\section*{One trap, two barriers, one bias step}

A border trap exchanges a hole with the channel of a p-type transistor. The gate bias changes the rate of capture and the rate of emission, and the task is to find how the change divides between the two. The worked case is a model hole trap of the hydroxyl E$'$ kind in an SiO$_2$ gate oxide, with relaxation energy $E_R =$ 2.5 eV. The numbers below belong to this model.

The trap is neutral before capture and carries the charge $+e$ after it. Let $u$ be a dimensionless lattice coordinate, with $u=0$ at the relaxed neutral trap and $u=1$ at the relaxed charged trap. The total energies are parabolas of equal curvature:
\begin{equation}
V_0(u)=E_R u^2,\qquad V_+(u)=D+E_R(u-1)^2 .
\label{eq:curves}
\end{equation}
The curve $V_0$ includes the hole at the valence-band edge of the channel, next to the oxide. The energy $D$ is the final minus the initial minimum for capture, so a positive $D$ means that capture costs energy.

Let $F$ be the uniform oxide field, counted positive when it points from the channel to the gate, and let $x$ be the distance of the trap from the channel interface. A positive charge moved through the distance $x$ along the field loses the energy $exF$. With $D_0$ the value of $D$ at zero field,
\begin{equation}
D=D_0-exF .
\label{eq:field}
\end{equation}
The relaxation energy and the positions of the two minima in $u$ are taken as independent of the field.

The barriers $E_c$ for capture and $E_e$ for emission are the heights of the crossing point of the curves above the neutral and the charged minimum. With $V_\times$ the energy of the crossing,
\begin{equation}
E_c=V_\times,\qquad E_e=V_\times-D .
\label{eq:heights}
\end{equation}
The rates are classical and thermally activated:
\begin{equation}
k_c=\nu_c\,e^{-E_c/k_BT},\qquad k_e=\nu_e\,e^{-E_e/k_BT}.
\label{eq:rates}
\end{equation}
The prefactors $\nu_c$ and $\nu_e$, which contain the hole supply and the tunnelling factor, are held fixed. The results therefore describe the part of the bias acceleration that comes from the barriers.

The bias step raises $F$ by $\Delta F =$ 0.4 V/nm at $T =$ 400 K. The trap depth is assumed to be $x =$ 0.5 nm, and the energy difference at the lower bias is assumed to be $D_1 =$ 0.5 eV. By \eqref{eq:field}, the step changes $D$ by
\begin{equation}
\delta=D_2-D_1=-ex\,\Delta F ,
\label{eq:delta}
\end{equation}
which is −0.200 eV, and leaves $D_2 =$ 0.300 eV at the higher bias. The acceleration factors are $A_c=k_c(D_2)/k_c(D_1)$ and $A_e=k_e(D_2)/k_e(D_1)$.

\section*{A wrong attempt}

\textbf{This section contains an error, and its answer is wrong.}

The bias step moves the charged parabola by $\delta$ and leaves the neutral parabola in place. The crossing point lies on the charged parabola, so it moves by the same amount:
\begin{equation}
V_\times(D_1+\delta)=V_\times(D_1)+\delta\qquad\text{(wrong)}.
\label{eq:wrongline}
\end{equation}
Insertion into \eqref{eq:heights} gives the changes of the barriers:
\begin{equation}
\Delta E_c=\delta,\qquad \Delta E_e=\delta-\delta=0\qquad\text{(wrong)}.
\label{eq:wrongbarriers}
\end{equation}
Capture receives the full level shift and emission receives none. The acceleration factors follow from \eqref{eq:rates}:
\begin{equation}
A_c=e^{-\delta/k_BT},\qquad A_e=1\qquad\text{(wrong)}.
\label{eq:wronganswer}
\end{equation}
For the model trap the wrong answer reads: capture becomes faster by a factor of 331, and emission keeps its rate.

\section*{The symptom}

A first check is the ratio of the rates. From \eqref{eq:heights}, $E_c-E_e=D$, so $k_c/k_e$ must change by the factor $e^{-\delta/k_BT}$. The wrong answer \eqref{eq:wronganswer} passes this check. Detailed balance fixes the difference of the two barrier changes, and any division of $\delta$ with the right difference satisfies it.

The check that fails is an exchange of labels. Call the charged trap the initial state and the neutral trap the final state. Define $\tilde u=1-u$ and $\tilde D=-D$, and count energies from the charged minimum. The curves \eqref{eq:curves} become
\begin{equation}
V_+-D=E_R\tilde u^2,\qquad V_0-D=\tilde D+E_R(\tilde u-1)^2 .
\label{eq:relabel}
\end{equation}
These have the same form as before, with the two charge states exchanged. The reasoning of the wrong attempt used nothing beyond this form, so it must apply here too. It now assigns the full change $\tilde\delta=-\delta$ to the barrier out of the charged state, which is the emission barrier, and no change to the capture barrier:
\begin{equation}
\Delta E_e=-\delta,\qquad \Delta E_c=0\qquad\text{(wrong)}.
\label{eq:contradiction}
\end{equation}
Equations \eqref{eq:wrongbarriers} and \eqref{eq:contradiction} describe the same trap and the same bias step, and they disagree. In the first version capture speeds up by a factor of 331. In the second its rate stays fixed and emission slows down by that factor. A change of names cannot change a rate, so the rule is faulty.

\section*{The faulty line}

The fault is in \eqref{eq:wrongline}. A crossing point lies on both curves, and the attempt moved it with one of them.

Let $u_1$ be the crossing coordinate before the step, so that $V_0(u_1)=V_+(u_1)$ at $D=D_1$. After the step, the charged curve at $u_1$ has moved by $\delta$, while the neutral curve at $u_1$ has kept its energy. The gap there is
\begin{equation}
V_+(u_1)-V_0(u_1)=\delta .
\label{eq:gap}
\end{equation}
The point used in the wrong attempt is therefore no longer a crossing when $\delta\neq0$. The true crossing slides along the fixed neutral parabola to a new coordinate, and this slide takes up part of the shift.

The total energies of the model trap near the crossing are plotted against $u$ at the two biases, with $E_R =$ 2.5 eV held fixed and $D$ lowered from 0.5 eV to 0.300 eV. The true crossing slides down the neutral parabola from $u =$ 0.600 to $u =$ 0.560. The point used in the wrong attempt drops by the full shift at fixed $u$ and ends below the neutral parabola.

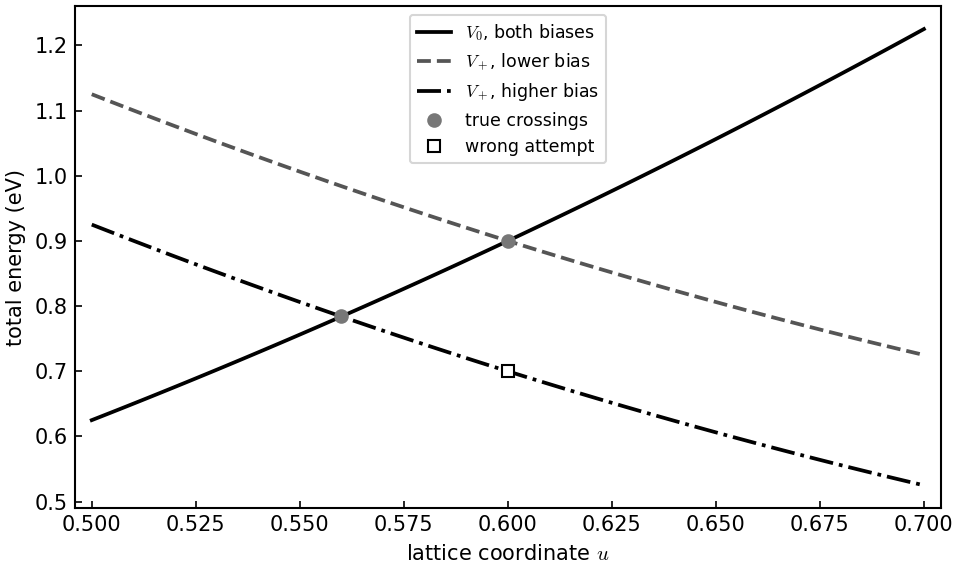

\section*{The mended derivation}

Set the two energies in \eqref{eq:curves} equal:
\begin{equation}
E_Ru^2=D+E_R(u^2-2u+1).
\end{equation}
The quadratic terms cancel, and the crossing coordinate is
\begin{equation}
u_\times=\frac{E_R+D}{2E_R}=\frac12\left(1+\frac{D}{E_R}\right).
\label{eq:ux}
\end{equation}
For $-E_R<D<E_R$ it lies between the two minima. Both values of $D$ in the worked case satisfy this condition.

The crossing energy is $V_\times=E_Ru_\times^2$. Equation \eqref{eq:heights} then gives
\begin{equation}
E_c=\frac{(E_R+D)^2}{4E_R},\qquad
E_e=\frac{(E_R+D)^2}{4E_R}-D=\frac{(E_R-D)^2}{4E_R}.
\label{eq:barriers}
\end{equation}
The exchange $D\to-D$ turns one barrier into the other, as the exchange of labels demands.

Differentiation with respect to $D$ gives the division of a small level shift:
\begin{equation}
\frac{dE_c}{dD}=\frac12\left(1+\frac{D}{E_R}\right)=u_\times,\qquad
\frac{dE_e}{dD}=-\frac12\left(1-\frac{D}{E_R}\right)=-(1-u_\times).
\label{eq:slopes}
\end{equation}
The share of capture is the crossing coordinate itself, and emission takes the rest. With $dD/dF=-ex$ from \eqref{eq:field}, the logarithmic slopes of the rates are
\begin{equation}
\frac{d\ln k_c}{dF}=\frac{ex}{k_BT}\,u_\times,\qquad
\frac{d\ln k_e}{dF}=-\frac{ex}{k_BT}\,(1-u_\times).
\label{eq:logslopes}
\end{equation}
For $-E_R<D<E_R$, a rising field speeds up capture and slows down emission.

For a finite step, the barriers are quadratic in $D$, so their changes equal $\delta$ times the slope at the mean energy difference $\bar D=(D_1+D_2)/2$. With
\begin{equation}
\bar u=\frac12\left(1+\frac{\bar D}{E_R}\right),
\label{eq:ubar}
\end{equation}
the barrier changes and the acceleration factors are
\begin{equation}
\Delta E_c=\bar u\,\delta,\qquad \Delta E_e=-(1-\bar u)\,\delta,
\label{eq:finite}
\end{equation}
\begin{equation}
A_c=e^{-\bar u\,\delta/k_BT},\qquad A_e=e^{(1-\bar u)\,\delta/k_BT}.
\label{eq:answer}
\end{equation}
Their ratio is $A_c/A_e=e^{-\delta/k_BT}$, so detailed balance holds here as well.

\section*{The size of the error}

For the model trap the capture share is $\bar u =$ 0.580, and the emission share is 0.420. The barriers at the two biases follow from \eqref{eq:barriers}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & lower bias & higher bias & change \\
\hline
$E_c$ (eV) & 0.900 & 0.784 & −0.116 \\
$E_e$ (eV) & 0.400 & 0.484 & 0.0840 \\
\hline
\end{tabular}
\end{center}

The next table sets the two answers side by side.

\begin{center}
\begin{tabular}{lcc}
\hline
 & wrong attempt & mended result \\
\hline
capture rate multiplied by & 331 & 28.9 \\
emission rate multiplied by & 1 & 0.0874 \\
\hline
\end{tabular}
\end{center}

Division of \eqref{eq:wronganswer} by \eqref{eq:answer} gives the same error factor for both rates:
\begin{equation}
\frac{A_c^{\text{wrong}}}{A_c}=\frac{A_e^{\text{wrong}}}{A_e}
=e^{-(1-\bar u)\,\delta/k_BT}.
\label{eq:error}
\end{equation}
Its value is 11.4. Both rates at the higher bias come out too large by this factor when they are scaled up from the lower bias. The common factor cancels in $k_c/k_e$, which is why the first check saw nothing.

The error carries over to a lifetime estimate. Suppose that a mean capture time $1/k_c$ of 2 s is read at the higher bias. The mended result places the capture time at the lower bias at 57.9 s. The wrong rule places it at 662 s and so makes the trap look slower at the lower bias than it is.

\section*{Reading depth and share from two rates}

The slip also distorts a trap depth extracted from capture data. Someone who equates $k_BT\ln A_c$ with $ex\,\Delta F$ obtains $\bar u x$ in place of $x$. For the model trap this apparent depth is 0.290 nm, whereas the depth put in was 0.5 nm.

Both acceleration factors together remove the ambiguity. Equations \eqref{eq:delta} and \eqref{eq:answer} give
\begin{equation}
x=\frac{k_BT}{e\,\Delta F}\,(\ln A_c-\ln A_e),\qquad
\bar u=\frac{\ln A_c}{\ln A_c-\ln A_e}.
\label{eq:extract}
\end{equation}
The depth follows without knowledge of $E_R$ or $D$. If $E_R$ is known, the share then yields the mean energy difference through \eqref{eq:ubar}, as $\bar D=E_R(2\bar u-1)$.

Two special levels help to judge a given trap. At $D=0$ the crossing lies midway between the minima, and capture and emission take half of a small shift each. The model trap reaches this level when the field rises by a further 0.600 V/nm beyond the higher bias. At $D=E_R$ the crossing sits at the charged minimum, the emission barrier \eqref{eq:barriers} vanishes, and its slope vanishes too. There the assignment of a small shift to capture alone agrees with \eqref{eq:slopes}. For the model trap that level is $D =$ 2.5 eV, which is higher than the values of $D$ at both biases.